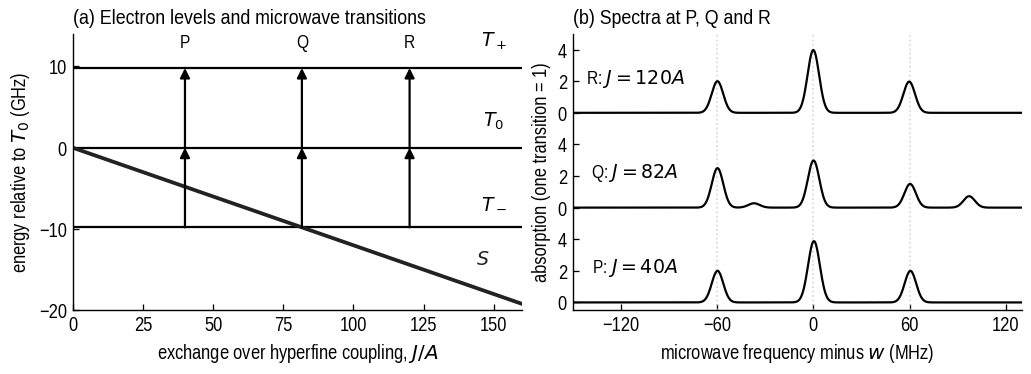

Many students expect a coupling to be harmless once it is much smaller than the other energies. This figure shows what it must really be compared with. It comes from a spin model of two phosphorus donors, with exchange $J$, hyperfine coupling $A = 120$ MHz and electron Zeeman frequency $w$.

**1. Read the levels.** Panel (a) omits the hyperfine coupling. At P, Q and R the arrows join the same triplet ($T$) levels; at P, one merely passes the singlet $S$. Now measure the vertical gap between $S$ and $T_-$: about 5 GHz at P, slightly less at R. At Q, look for yourself.

**2. Compare the spectra.** From P to R, $J/A$ triples, yet the pattern hardly changes. Q lies between them and breaks it.

**3. Count transitions.** All components have equal widths, so peak heights count transitions. In R, the peaks add up to $2+4+2=8$. Add Q's three peaks on the dotted lines; the two small bumps supply what is missing.

**4. Connect the panels.** Hyperfine coupling links $T_-$ to $S$ with strength $A/2 = 0.06$ GHz. Against a 5 GHz gap, this barely mixes them. At Q it mixes them strongly, so $S$ shares the absorption without having an arrow of its own.

For any such diagram, compare a coupling with the gap between the levels it connects.